# Adatom density and residence time on a circular island: response to flux, size, barrier and temperature

## Result

Atoms land on top of a circular island of radius $R$ at a uniform flux $F$ (atoms per unit area and time). They diffuse with coefficient $D$ and leave by descending over the edge. The premises are these:

- The radius is held fixed, and the adatom density $n$ is a steady solution of the continuum diffusion equation.
- The atoms arrive at random (a Poisson process) and move independently. They neither evaporate nor bind to one another, and an atom that has descended does not return.
- The edge is described by a step-edge barrier length $l\ge 0$, the same all round the rim, through the condition $n(R)=-l\,n'(R)$. The prime denotes the derivative with respect to the distance $r$ from the centre.

The density is then

$$n(r)=\frac{F}{4D}\left(R^2-r^2+2Rl\right). \tag{1}$$

The mean residence time before descent is the sum of a diffusion part $\tau_d$ and an edge part $\tau_e$:

$$\tau=\tau_d+\tau_e=\frac{R^2}{8D}+\frac{Rl}{2D}. \tag{2}$$

The mean number of adatoms on the island is $N=\pi R^2F\tau$. An atom that lands at distance $r$ from the centre stays for the mean time

$$t(r)=\frac{n(r)}{F}=\frac{R^2-r^2}{4D}+\tau_e. \tag{3}$$

The edge share of the residence time is $w=\tau_e/\tau=4l/(R+4l)$. The barrier is called weak here if $l<R/4$, that is, if $w<1/2$.

To connect $D$ and $l$ with energies, take a square lattice of spacing $a$. An adatom hops to each neighbouring site at the rate $\nu=\nu_0\exp(-E_d/k_BT)$, so that $D=\nu a^2$. It hops over the edge at the rate $\nu_e=\nu e^{-b}$, where $b=\Delta E/k_BT$ and $\Delta E$ is the additional step-edge barrier. The quantities $a$, $\nu_0$, $E_d$ and $\Delta E$ are taken as independent of temperature. With $R$ measured to the sites on which descending atoms arrive, and with the value for a straight step assigned to the whole rim,

$$l=a\left(\frac{\nu}{\nu_e}-1\right)=a\left(e^{b}-1\right). \tag{4}$$

In terms of the two rates and $\rho=R/a$, the residence time is

$$\tau=\frac{\rho(\rho-4)}{8\nu}+\frac{\rho}{2\nu_e}. \tag{5}$$

We take $\rho>4$, so that both terms are positive. The share of the second term is $u=4(l+a)/(R+4l)$, which then lies between 0 and 1.

## Question

Consider a model of a Cu island on Cu(001), with the assumed parameters $a$ = 0.25 nm, $E_d$ = 0.45 eV and $\Delta E$ = 0.05 eV. The attempt frequency is assumed to equal $k_B\theta_D/h$. With the Debye temperature of copper, $\theta_D$ = 343 K (compiled value, Wikipedia), this gives $\nu_0$ = 7.15 × 10¹² s⁻¹. All results below are those of this model.

In the reference state the radius is 10 nm, the temperature is 300 K, and the deposition rate is $Fa^2$ = 0.001 monolayers per second. It follows that $D$ = 1.23 × 10⁴ nm²/s, $e^b$ = 6.92 and $l$ = 1.48 nm. The two parts of the residence time are $\tau_d$ = 1.02 ms and $\tau_e$ = 0.601 ms, so $\tau$ = 1.62 ms and $N$ = 0.00812. The shares are $w$ = 0.372 and $u$ = 0.435, and the barrier is weak.

In which direction, and by what factor, do $\tau$ and $N$ change under each of the following changes, made one at a time?

1. The flux is doubled.
2. The radius is doubled.
3. The step-edge barrier is removed.
4. The step-edge barrier $\Delta E$ is doubled.
5. The temperature is raised to 330 K.
6. The terrace hop rate $\nu$ is halved while the edge rate $\nu_e$ is kept.
7. The atoms land at the centre, at the same total rate as before.

## Answer

A tilde marks a value after the change.

| Change | Effect on $\tau$ | $\tilde\tau/\tau$ by reasoning | $\tilde\tau/\tau$ calculated | $\tilde N/N$ |
|---|---|---|---|---|
| 1. Flux doubled | none | 1 | 1 | 2 |
| 2. Radius doubled | longer | 3 to 4 | 3.26 | 13.0 |
| 3. Barrier removed | shorter | 1/2 to 1 | 0.628 | 0.628 |
| 4. Barrier doubled | longer | 1.37 to 6.92 | 3.57 | 3.57 |
| 5. Temperature raised | shorter | 0.172 to 0.205 | 0.191 | 0.191 |
| 6. Terrace rate halved | longer | 1 to 2 | 1.57 | 1.57 |
| 7. Landing at the centre | longer | 3/2 to 2 | 1.63 | 1.63 |

Of the seven changes, the doubled barrier lengthens the stay most, and the doubled radius raises the population most. In changes 3 to 7 the total arrival rate $\pi R^2F$ is unchanged, so $N$ changes by the same factor as $\tau$.

## Proof of the result

**Density.** In the steady state $D\nabla^2n+F=0$. For circular symmetry this says that the atoms landing inside a circle of radius $r$ flow out across it:

$$-2\pi rD\,n'(r)=\pi r^2F,\qquad\text{so}\qquad n'(r)=-\frac{Fr}{2D}.$$

The slope is thus fixed by conservation of atoms and does not contain $l$. The edge condition gives $n(R)=FRl/2D$. Integrating inward from the edge adds $F(R^2-r^2)/4D$, and the sum is (1).

**Residence time.** The mean population is

$$N=\int_0^R 2\pi r\,n(r)\,dr=\frac{\pi F}{8D}\left(R^4+4R^3l\right).$$

By Little's law, the mean population of a steady system equals the arrival rate times the mean stay. Division by $\pi R^2F$ gives (2).

**Dependence on the landing point.** Let an arbitrary steady source $s$ produce the density $m$, with $D\nabla^2m+s=0$ and the same edge condition. Green's second identity gives

$$\int\left(n\nabla^2m-m\nabla^2n\right)dA=\oint\left(n\,\partial_rm-m\,\partial_rn\right)R\,d\varphi=0.$$

The rim integral vanishes because $n=-l\,\partial_rn$ and $m=-l\,\partial_rm$ there. Inserting the two diffusion equations yields $F\int m\,dA=\int s\,n\,dA$. For a point source of rate $Q$ at distance $r$, the population is therefore $Q\,n(r)/F$. Little's law then gives (3).

**Barrier length.** Let a steady current $j$ run along a line of sites perpendicular to a straight step. Let $p_0$ be the mean occupation of the last upper site and $p_{-1}$ that of the site before it. Then

$$j=\nu\,(p_{-1}-p_0)=\nu_e\,p_0.$$

The profile has the slope $-j/\nu a$. Continued linearly by one spacing, to the site on which the atom arrives, it takes the value $p_0-j/\nu=j(1/\nu_e-1/\nu)$. The length $l$ is this value divided by the magnitude of the slope, which is (4). Inserting (4) and $D=\nu a^2$ into (2) gives (5). The second term of (5) equals $R(l+a)/2D$, and its ratio to $\tau$ is the stated $u$.

## The seven changes

The same rule serves in each case. If the two positive terms of a sum are multiplied by different factors, the sum is multiplied by the mean of those factors, weighted with the original shares. The result lies between the two factors, closer to that of the larger term.

### 1. Flux doubled

*Reasoning.* The adatoms are independent, so the stay of one does not depend on how many others arrive. The time $\tau$ is unchanged, and twice the arrival rate gives twice the population.

*Calculation.* Equation (1) is proportional to $F$, and (2) does not contain it. The population rises to 0.0162. For Poisson arrivals with independent stays, the number of atoms present follows a Poisson distribution of mean $N$. Landings on an already occupied island therefore occur at the rate

$$\omega=\pi R^2F\left(1-e^{-N}\right).$$

Doubling both $F$ and $N$ multiplies this rate by $2(1+e^{-N})$ = 3.98, from 0.0407 s⁻¹ to 0.162 s⁻¹. Such landings become almost four times as frequent although each atom stays no longer.

### 2. Radius doubled

*Reasoning.* The diffusion part grows with the square of the distance to be covered and is multiplied by 4. The edge part grows with the ratio of area to perimeter and is multiplied by 2. For a weak barrier the diffusion part is the larger, so the factor lies between 3 and 4.

*Calculation.* The weighted mean is

$$\frac{\tilde\tau}{\tau}=4(1-w)+2w=4-2w,$$

which gives $\tilde\tau$ = 5.26 ms. The island also collects four times as many atoms per unit time, so the population rises to 0.106. The edge share falls to 0.228: the same barrier accounts for less of the stay on the larger island.

### 3. Barrier removed

*Reasoning.* With $\Delta E=0$ the length $l$ vanishes and the edge absorbs on arrival. The edge part disappears and the diffusion part remains. Since the edge part was less than half of the total, the stay shortens by less than half.

*Calculation.* From (2),

$$\frac{\tilde\tau}{\tau}=1-w,$$

so $\tilde\tau$ = 1.02 ms, a reduction by 37.2 percent. The density profile keeps its shape and moves down by $F\tau_e$ at every point. The occupation per site, $na^2$, falls from 2.63 × 10⁻⁶ to 2.03 × 10⁻⁶ at the centre and from 6.01 × 10⁻⁷ to zero at the rim.

### 4. Barrier doubled

*Reasoning.* By (4), $l$ is a convex function of $\Delta E$ that vanishes at $\Delta E=0$. Doubling the barrier therefore more than doubles $l$, and the factor exceeds $1+w$. In (5) the second term is multiplied by $e^b$ and the first is unchanged, so the factor is less than $e^b$.

*Calculation.* The new length is $\tilde l=a(e^{2b}-1)=l\,(e^b+1)$, equal to 11.7 nm. Hence

$$\frac{\tilde\tau}{\tau}=(1-w)+w\left(e^b+1\right)=1+we^b,$$

and $\tilde\tau$ = 5.77 ms. Adding $\Delta E$ lengthens the stay by $e^b$ times as much as subtracting $\Delta E$ shortens it. The edge share becomes 0.824, so the barrier is no longer weak. The two parts of (2) are equal at $l=R/4$, which corresponds to the barrier

$$\Delta E^{*}=k_BT\,\ln\left(1+\frac{R}{4a}\right).$$

Its value, 0.0620 eV, lies between the original and the doubled barrier.

The plot below shows $\tau$ and its two parts against $\Delta E$ at $R$ = 10 nm, $T$ = 300 K and $E_d$ = 0.45 eV. The diffusion part stays at 1.02 ms, while the edge part grows from zero in proportion to $e^b-1$ and overtakes it at $\Delta E^{*}$. Because the curve of $\tau$ bends upward, doubling the reference barrier adds much more to the stay than removing it takes away.

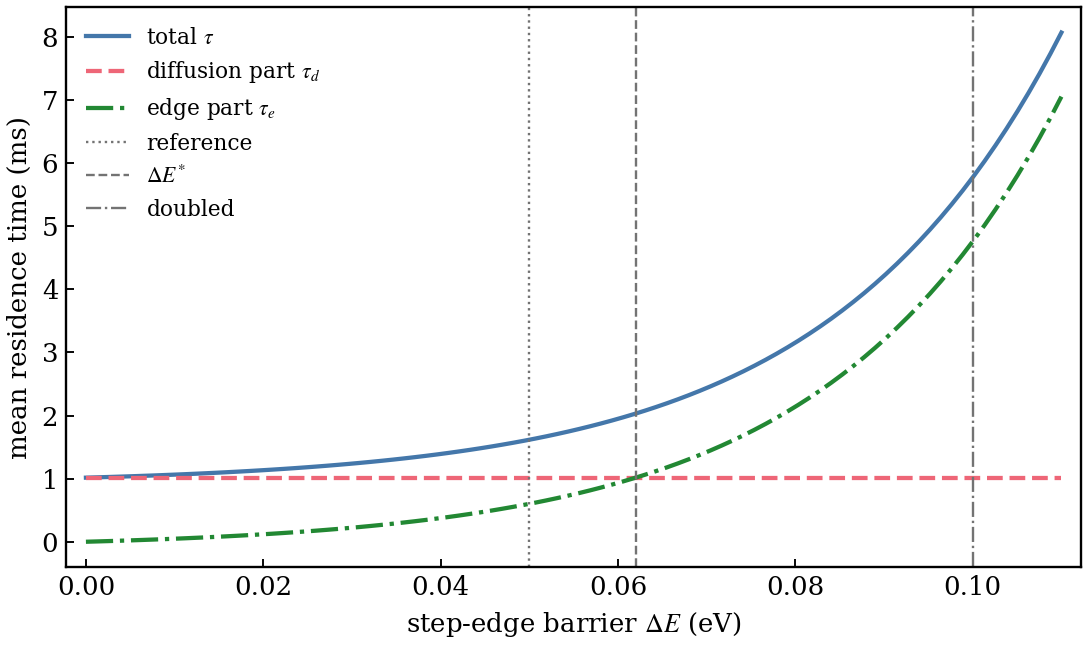

### 5. Temperature raised

*Reasoning.* Both rates increase, so both terms of (5) shrink. Put $\delta=1/k_BT-1/k_B\tilde T$, which is positive. The first term is multiplied by $e^{-E_d\delta}$ = 0.205 and the second by $e^{-(E_d+\Delta E)\delta}$ = 0.172. The factor lies between these values, so the stay drops to about a fifth.

*Calculation.* The weighted mean is

$$\frac{\tilde\tau}{\tau}=e^{-E_d\delta}\left(1-u+u\,e^{-\Delta E\,\delta}\right),$$

which gives $\tilde\tau$ = 0.309 ms. In the terms of (2), $D$ rises to 5.99 × 10⁴ nm²/s and $l$ falls to 1.20 nm. Differentiating (5) gives the apparent activation energy

$$E_{\rm app}=\frac{d\ln\tau}{d(1/k_BT)}=E_d+u\,\Delta E.$$

In the reference state it is 0.472 eV. An Arrhenius slope of the residence time thus contains the fraction $u$ of the step-edge barrier, and this fraction decreases as the island grows.

### 6. Terrace rate halved at fixed edge rate

*Reasoning.* This change raises $E_d$ by $k_BT\ln2$ and lowers $\Delta E$ by the same amount. The new $l$ remains positive because $e^b>2$ in the reference state. Both $l$ and $D$ decrease, and they act on (2) in opposite directions. Equation (5) settles the sign: its first term doubles and its second is unchanged, so the factor lies between 1 and 2.

*Calculation.* The weighted mean is

$$\frac{\tilde\tau}{\tau}=2(1-u)+u=2-u.$$

The barrier length falls to $\tilde l=a(e^b/2-1)$, equal to 0.615 nm, while the residence time rises to 2.53 ms. A shorter barrier length thus accompanies a longer stay when it results from slower terrace motion.

### 7. Landing at the centre

*Reasoning.* By (3), the edge part is the same for every landing point. The diffusion part is a parabola in $r$ whose peak is twice its average over the disc. Landing at the centre therefore doubles the larger part of $\tau$ and leaves the smaller one unchanged, and the factor lies between 3/2 and 2.

*Calculation.* From (3), $t(0)=2\tau_d+\tau_e$, so

$$\frac{\tilde\tau}{\tau}=2-w$$

and $\tilde\tau$ = 2.63 ms. Landing at the rim instead gives $t(R)=w\tau$ = 0.601 ms. The ratio of these two extremes is $t(0)/t(R)=1+R/2l$, equal to 4.38, and by (3) it is also the ratio of the central density to the rim density under uniform flux.